# Orbital tolerance for the H₂ pair: 8°

Hi Malia,

For your 90 % target, localise both the occupied and the empty (virtual) orbitals on their own molecules, each to within 8°.

DOCI keeps electrons in pairs: every orbital holds two or none. The coloured curves show how much correlation energy it recovers, meaning the energy gained when electrons avoid each other individually. The angles θ (occupied) and φ (virtual) measure how far the orbitals are mixed between the molecules.

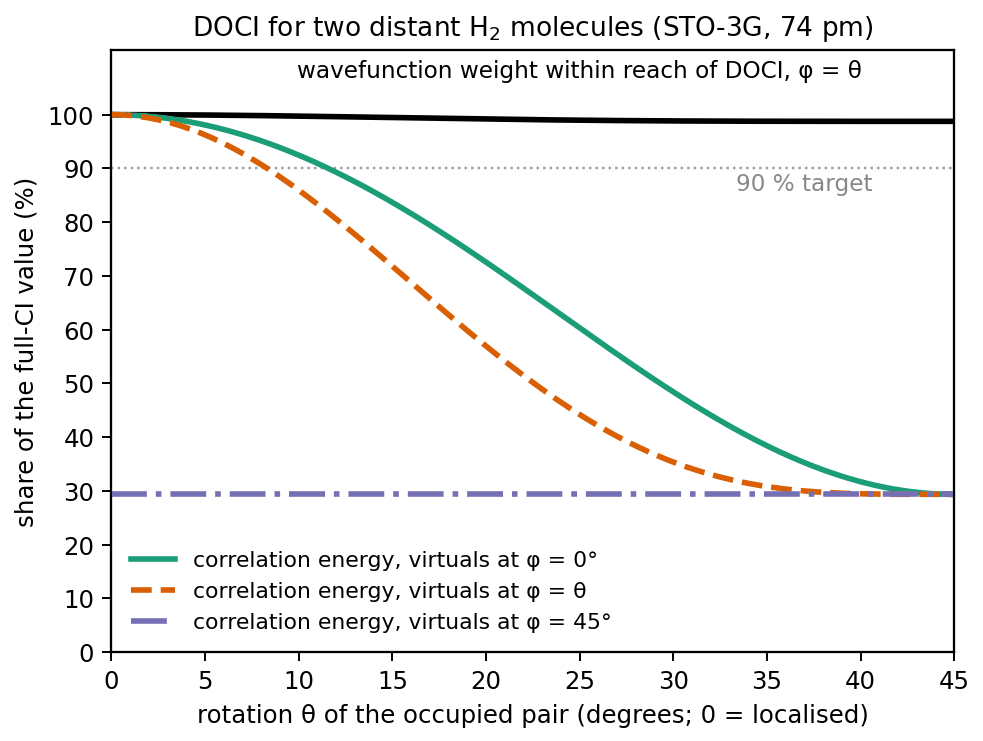

## Where the 8° comes from

Follow the dotted line from the left. It meets the dashed orange curve, where both sets are equally mixed, just past 8°. Further along it meets the green curve, where the virtuals are perfect. Note that second angle and square it: this is your total budget for θ² + φ². The squares add because the energy depends only on cos 2θ · cos 2φ, and each cosine falls quadratically at small angles.

So if your occupied orbitals are stuck at 5°, subtract 25 from the budget and take the root. The virtuals may then be off by about 10°.

## Two settings to avoid

- **Localising only the occupied orbitals.** With the virtuals fully mixed, you are on the flat dash-dotted line, and no choice of θ lifts you off it. Moving a pair between orbitals then always includes some costly transfer of charge between the molecules.
- **Using wavefunction weight as the quality check.** Compare the black curve with the orange one at 45°. About 1 % of the weight is out of reach, yet some 70 % of the correlation energy is gone.

The 8° holds for this minimal basis (STO-3G), where 100 % is the basis's own exact result. In the larger cc-pVDZ basis, Hartree–Fock orbitals localised on each molecule reach only 73 %, so there you must optimise the orbitals too.

Best,
Anders